# Flat-field bias of a polar heterostructure photodetector

## 1. Premises and conventions

The stack has $N$ planar, laterally uniform layers $j=1,\dots,N$ of thickness $L_j$. It lies between a bottom electrode at $z=0$ and a top electrode at $z=L=\sum_j L_j$. One layer, $j=a$, is the absorber.

Fields, polarisations, fluxes and currents are $z$ components, positive from bottom to top. Units are SI, and $q>0$ is the elementary charge. With the electrostatic potential $\phi$, the field is $F=-d\phi/dz$. The **total drop** is

$$V=\phi(0)-\phi(L)=\int_0^L F\,dz . \tag{1}$$

- **P1. Linear polar layers.** In layer $j$ the displacement is $D=\varepsilon_jF+P_j$. Here $\varepsilon_j>0$ is the absolute static permittivity along $z$, including the factor $\varepsilon_0$. $P_j$ is the polarisation at zero field, spontaneous plus piezoelectric, with one reference structure for all layers. Both are uniform in the layer and independent of bias.
- **P2. Full depletion, no free charge.** Between the electrodes, the charge of carriers, ionised dopants and traps is set to zero, in the layers and at the interfaces.
- **P3. Ideal electrodes.** Each electrode carries its screening charge in a sheet at its surface and has no internal drop. The potential $\phi$ is continuous.
- **P4. Fixed band alignment.** Band offsets and electrode barrier heights are independent of bias. Interface dipoles are counted in them.

## 2. One displacement for the whole stack

Gauss's law in one dimension reads $dD/dz=\rho$, with $\rho$ the free charge density. By P2, $\rho=0$ in each layer, so $D$ is constant there. By P1 the field then has a constant value $F_j$ in layer $j$.

Integrate Gauss's law across an interface. There is no free sheet charge, so $D$ is continuous. One value of $D$ therefore serves all layers:

$$\varepsilon_jF_j+P_j=D,\qquad F_j=\frac{D-P_j}{\varepsilon_j}. \tag{2}$$

Subtract (2) for two neighbouring layers $k$ and $k+1$:

$$\varepsilon_{k+1}F_{k+1}-\varepsilon_kF_k=P_k-P_{k+1}\equiv\sigma_k . \tag{3}$$

So $\sigma_k$ is the bound sheet charge at interface $k$: the polarisation below minus the polarisation above.

With uniform fields, (1) becomes

$$V=\sum_j F_jL_j . \tag{4}$$

The $N-1$ conditions (3) and the condition (4) are $N$ linear equations for the $N$ fields.

## 3. The absorber field

**Step 1.** Write (2) for the absorber: $D=\varepsilon_aF_a+P_a$.

**Step 2.** Insert this in (2) for layer $j$. Every field is now expressed through $F_a$:

$$F_j=\frac{\varepsilon_aF_a+P_a-P_j}{\varepsilon_j}. \tag{5}$$

**Step 3.** Multiply by $L_j$, sum over the layers and use (4):

$$V=\varepsilon_aF_a\sum_j\frac{L_j}{\varepsilon_j}+\sum_j\frac{(P_a-P_j)L_j}{\varepsilon_j}.$$

**Step 4.** Name the first sum $S$ and the second $V_0$. All terms of $S$ are positive, so division by $S$ is allowed and the solution is unique:

$$\boxed{F_a=\frac{V-V_0}{\varepsilon_aS},\qquad S=\sum_j\frac{L_j}{\varepsilon_j},\qquad V_0=\sum_j\frac{(P_a-P_j)L_j}{\varepsilon_j}} \tag{6}$$

The absorber field is linear in $V$, vanishes at $V=V_0$ and has the sign of $V-V_0$. Call $V_0$ the **flat-field drop**.

### Consequences

**Slope.** From (6), $dF_a/dV=1/L_{\rm eff}$ with $L_{\rm eff}=\varepsilon_aS$. The free charge per area on the bottom electrode changes by $dD=\varepsilon_a\,dF_a=dV/S$. Hence $1/S$ is the capacitance per area. Polarisation shifts the line $F_a(V)$ and leaves its slope unchanged.

**The other layers at flat field.** Put $F_a=0$ in (5): $F_j=(P_a-P_j)/\varepsilon_j$. A layer with $P_j\ne P_a$ keeps a field, and $V_0$ is the sum of the drops across such layers.

**What drops out.** The term $j=a$ in $V_0$ is zero, so at given polarisations $V_0$ contains neither $L_a$ nor $\varepsilon_a$. Adding one constant to all $P_j$ leaves $V_0$ unchanged, and so does reordering the layers at fixed $P_j$. Reversing the polar axis of all layers, $P_j\to-P_j$, reverses the sign of $V_0$.

**Interface form.** By (3), $P_a-P_j=-\sum_{k=j}^{a-1}\sigma_k$ for $j<a$, and $P_a-P_j=\sum_{k=a}^{j-1}\sigma_k$ for $j>a$. Insert these in (6), exchange the order of summation and define $S_k=\sum_{j\le k}L_j/\varepsilon_j$:

$$V_0=-\sum_{k=1}^{a-1}\sigma_kS_k+\sum_{k=a}^{N-1}\sigma_k\,(S-S_k). \tag{7}$$

A negative sheet below the absorber raises $V_0$. So does a positive sheet above it.

## 4. From total drop to terminal bias

Let $E_F^b$ and $E_F^t$ be the Fermi levels of the bottom and top electrodes. The terminal bias $V_R$ is the voltage of the bottom terminal relative to the top one, so $E_F^t-E_F^b=qV_R$.

Follow the conduction-band edge $E_c$ through the stack.

- At the bottom it starts at $E_c(0)=E_F^b+\Phi_b$, with $\Phi_b$ the barrier height there.
- In each layer $dE_c/dz=qF_j$, because the potential energy of an electron is $-q\phi$.
- At interface $k$ it jumps by the offset $\Delta_k$, counted positive for a step up along $z$.
- At the top it ends at $E_c(L)=E_F^t+\Phi_t$.

Adding the changes gives $qV+\sum_k\Delta_k=qV_R+\Phi_t-\Phi_b$, that is,

$$V=V_R+V_{bi},\qquad qV_{bi}=\Phi_t-\Phi_b-\sum_k\Delta_k . \tag{8}$$

By P4 the built-in drop $V_{bi}$ is a constant. For $V_{bi}>0$, a positive $V_R$ adds to it and is a reverse bias. The **flat-field bias** at the terminals is

$$V_{R0}=V_0-V_{bi},\qquad F_a=\frac{V_R-V_{R0}}{L_{\rm eff}} . \tag{9}$$

If $V_0>V_{bi}>0$, the field in the unbiased absorber points against the total drop. A reverse bias larger than $V_{R0}$ turns it round.

## 5. A bound for residual charge

Relax P2 in this section. Allow a free charge density $\rho(z)$, sheets included, with $Q=\int_0^L|\rho|\,dz$. Let $\delta D(z)$ be the change that it causes in $D$ at fixed $V$.

1. By Gauss's law, any two values of $\delta D$ differ by at most $Q$.
2. Since $V$ is fixed, (1) gives $\int_0^L(\delta D/\varepsilon)\,dz=0$. As $\varepsilon>0$, the least value of $\delta D$ is at most zero and the greatest is at least zero.
3. Together these give $|\delta D|\le Q$ at every point. In the absorber, therefore, $|\delta F|\le Q/\varepsilon_a$.

Compare this with (6). The field has the sign of $V-V_0$ throughout the absorber whenever

$$|V-V_0|>QS . \tag{10}$$

## 6. Reversal of collection

### Transport premises

- **T1.** Each absorbed photon makes one free electron and one free hole. The pairs are dilute, so P2 is kept and the field is that of (6).
- **T2.** Carriers drift and diffuse in the absorber without recombination. The mobilities $\mu_e,\mu_h>0$ are constant. The diffusion coefficients are $\mu k_BT/q$, by the Einstein relation for non-degenerate carriers at temperature $T$.
- **T3.** The top face of the absorber is a perfect sink for both carriers. The bottom face removes them with velocities $v_e$ and $v_h$. A carrier that leaves through a face is delivered to the electrode on that side.
- **T4.** The illumination is steady. The densities $n$ and $p$ and all currents are the photogenerated parts.

### Drift

Holes drift with velocity $\mu_hF_a$ and electrons with $-\mu_eF_a$. The drift current density is

$$J_{\rm drift}=q(\mu_hp+\mu_en)\,\frac{V-V_0}{\varepsilon_aS}. \tag{11}$$

For $V>V_0$, holes drift to the top and electrons to the bottom. For $V<V_0$ the two directions are exchanged. **Collection by drift reverses at $V=V_0$.**

### Drift and diffusion together

Let $\xi$ run from 0 at the bottom face of the absorber to 1 at its top face. Define the reduced drop across the absorber:

$$u=\frac{qF_aL_a}{k_BT}=\frac{q(V-V_0)}{k_BT}\,\frac{L_a}{L_{\rm eff}} . \tag{12}$$

By T2 the hole flux is

$$\Gamma=\frac{\mu_hk_BT}{qL_a}\left(up-\frac{dp}{d\xi}\right)=-\frac{\mu_hk_BT}{qL_a}\,e^{u\xi}\,\frac{d}{d\xi}\!\left(pe^{-u\xi}\right). \tag{13}$$

Generate $G$ pairs per area and time in the plane $\xi=s$, with $0<s<1$. Let $w_h$ be the fraction of the holes that leave through the top face. In the steady state without recombination, $\Gamma=Gw_h$ above the source and $\Gamma=-G(1-w_h)$ below it.

By T3 the boundary conditions are $p(1)=0$ and $v_hp(0)=G(1-w_h)$.

Multiply (13) by $e^{-u\xi}$ and integrate from 0 to 1. With

$$K(s)=\int_0^se^{-u\xi}d\xi=\frac{1-e^{-us}}{u},\qquad r_h=\frac{\mu_hk_BT}{qL_av_h},$$

the left side gives $G[w_hK(1)-K(s)]$. The right side gives $\mu_hk_BT\,p(0)/(qL_a)=Gr_h(1-w_h)$. Equate them and solve:

$$w_h=\frac{K(s)+r_h}{K(1)+r_h}. \tag{14}$$

Electrons have the opposite charge. Their fraction $w_e$ follows from (14) with $u\to-u$ and $r_h\to r_e=\mu_ek_BT/(qL_av_e)$.

In the steady state the total current density is the same in every plane and equals that delivered to the external circuit. Evaluate it at the top face:

$$J=qG\eta,\qquad \eta=w_h-w_e . \tag{15}$$

Thus $\eta$ is the signed collection efficiency per absorbed photon.

### Photocurrent at flat field

At $u=0$, $K(s)=s$, so (14) gives $1-w=(1-s)/(1+r)$ for each carrier. Hence

$$\eta\big|_{u=0}=\frac{(1-s)(r_h-r_e)}{(1+r_h)(1+r_e)} . \tag{16}$$

For $r_h=r_e$ the whole photocurrent vanishes at $V_0$, together with its drift part. For $r_h\ne r_e$ a diffusion photocurrent remains at flat field, and $V_0$ is not a zero of the photocurrent.

### Two perfect sinks

Take $r_h=r_e=0$ from here on. Bring both fractions to one denominator:

$$w_h=\frac{e^{u/2}-e^{-u(s-1/2)}}{2\sinh(u/2)},\qquad w_e=\frac{e^{u(s-1/2)}-e^{-u/2}}{2\sinh(u/2)} .$$

Subtract, and turn the difference of hyperbolic cosines into a product:

$$\eta=\frac{\cosh(u/2)-\cosh[u(s-\tfrac12)]}{\sinh(u/2)}=\frac{2\sinh(us/2)\,\sinh[u(1-s)/2]}{\sinh(u/2)} . \tag{17}$$

Each of the three hyperbolic sines has the sign of $u$. So $\eta$ is odd in $u$ and has the sign of $V-V_0$ for every source position. For small $u$, $\eta\to us(1-s)$. For $u\to\pm\infty$, $\eta\to\pm1$.

The transport equations are linear, so a distributed source gives an average of (17) with a non-negative weight. With two perfect sinks, **the total photocurrent changes sign at $V=V_0$ for any generation profile**.

### Illumination from the bottom

Let light make one pass upward through the absorber, with absorption coefficient $\alpha$, and put $b=\alpha L_a$. The Beer–Lambert law gives the normalised weight

$$g(s)=\frac{be^{-bs}}{1-e^{-b}}=\frac{be^{-bt}}{2\sinh(b/2)},\qquad t=s-\tfrac12 .$$

The first form of (17) is even in $t$, so $e^{-bt}$ may be replaced by $\cosh bt$ in the integral over $-\tfrac12\le t\le\tfrac12$. Use $2\cosh bt\cosh ut=\cosh(b+u)t+\cosh(b-u)t$ and integrate:

$$\bar\eta=\coth\frac u2-\frac{b}{2\sinh(b/2)\sinh(u/2)}\left[\frac{\sinh\frac{b+u}{2}}{b+u}+\frac{\sinh\frac{b-u}{2}}{b-u}\right]. \tag{18}$$

At $u=0$ and $u=\pm b$ the limit is meant. The slope at flat field follows from $\eta\to us(1-s)$, the integral $\int_0^1g(s)\,s(1-s)\,ds=[b\coth(b/2)-2]/b^2$, and (12):

$$\frac{d\bar\eta}{dV}\bigg|_{V_0}=\frac{b\coth(b/2)-2}{b^2}\,\frac{q}{k_BT}\,\frac{L_a}{L_{\rm eff}} . \tag{19}$$

**Range of validity.** Equation (6) rests on P1–P3, and (9) on P4 as well. Equations (11)–(16) add T1–T4. Equations (17)–(19) also need two perfect sinks.

## 7. Illustration: GaN absorber behind an AlGaN window

From bottom to top the model has a transparent electrode, an undoped AlGaN window $w$, an undoped GaN absorber $a$ and a top electrode. The $z$ axis is the polar $c$ axis. Light enters from the back, through the window.

- **Given:** $L_w$ = 20 nm, $L_a$ = 200 nm, $T$ = 300 K.
- **Compiled values for GaN:** static dielectric constant along $c$, $\varepsilon_a/\varepsilon_0$ = 10.4 (Ioffe Institute); band gap 3.44 eV (Wing 2021).
- **Assumed for the window:** $\varepsilon_w/\varepsilon_0$ = 10; band gap 3.9 eV; polarisation step $\Delta P=P_a-P_w$ = 0.01 C/m².
- **Assumed for the device:** $V_{bi}$ = 1.2 V; $\alpha$ = 10⁵ cm⁻¹; two perfect sinks; each layer transparent below its gap.

The results below belong to this model. Light with a wavelength between 318 nm and 360 nm passes the window and makes pairs in the absorber, with $b$ = 2.0.

**Electrostatics.** For two layers, (6) reduces to

$$V_0=\frac{\Delta P\,L_w}{\varepsilon_w},\qquad L_{\rm eff}=L_a+\frac{\varepsilon_a}{\varepsilon_w}L_w . \tag{20}$$

The interface carries the negative sheet $\sigma_1=-\Delta P$, which amounts to 6.24 × 10¹² elementary charges per cm². The effective thickness is $L_{\rm eff}$ = 221 nm. The flat-field drop is $V_0$ = 2.26 V. By (9), the flat-field bias is a reverse bias of

**$V_{R0}$ = 1.06 V.**

The table uses (9) for $F_a$, (5) for $F_w$, (12) for $u$ and (18) for $\bar\eta$.

| $V_R$ (V) | $F_a$ (kV/cm) | $F_w$ (MV/cm) | $u$ | $\bar\eta$ |
|---|---|---|---|---|
| 0 | −48.0 | 1.080 | −37.1 | -0.932 |
| 0.90 | −7.19 | 1.122 | −5.56 | -0.615 |
| 1.06 | 0 | 1.129 | 0 | 0 |
| 1.20 | 6.39 | 1.136 | 4.95 | 0.578 |
| 3.00 | 87.9 | 1.221 | 68.0 | 0.962 |

At zero bias the window takes a drop of 2.16 V, which exceeds $V_{bi}$. The absorber makes up the difference with a negative field, which drives holes towards the window. With $\Delta P=0$ the same stack would have $F_a$ = +54.3 kV/cm at zero bias.

**Width of the reversal.** By (19) the efficiency passes through zero with a slope of 5.48 per volt. Solving (18) for $\bar\eta=\pm\tfrac12$ gives $V_R-V_{R0}$ = ±0.112 V.

**Residual charge.** An assumed density of 10¹⁵ cm⁻³ of ionised donors in the absorber gives $QS$ = 0.0768 V. This is less than $V_{R0}$, so by (10) the zero-bias field remains negative throughout the absorber.

**Window thickness.** At fixed $V_{bi}$, (9) and (20) give $V_{R0}=0$ for $L_w=\varepsilon_wV_{bi}/\Delta P$ = 10.6 nm. With a thinner window, holes drift to the top electrode already at zero bias. With the window of 20 nm they do so once the reverse bias exceeds 1.06 V.

The reverse bias $V_R$ is swept in the plot of $\bar\eta$ from (18), for windows of 10, 20 and 30 nm at fixed $L_a$ = 200 nm, $\Delta P$ = 0.01 C/m², $V_{bi}$ = 1.2 V, $b$ = 2.0 and $T$ = 300 K. The efficiency changes sign at the flat-field bias of each window, $V_{R0}$ = -0.07, 1.06 and 2.19 V respectively. A thicker window moves the reversal to a larger reverse bias and leaves its shape almost unchanged.

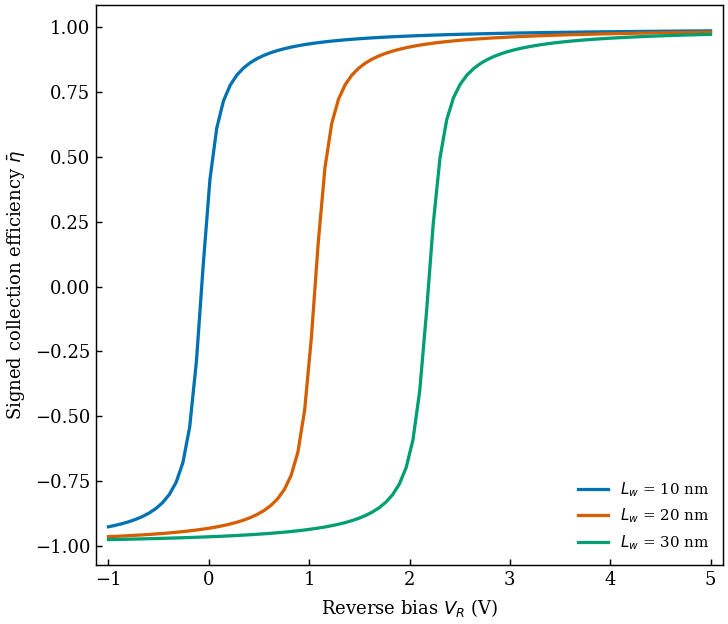

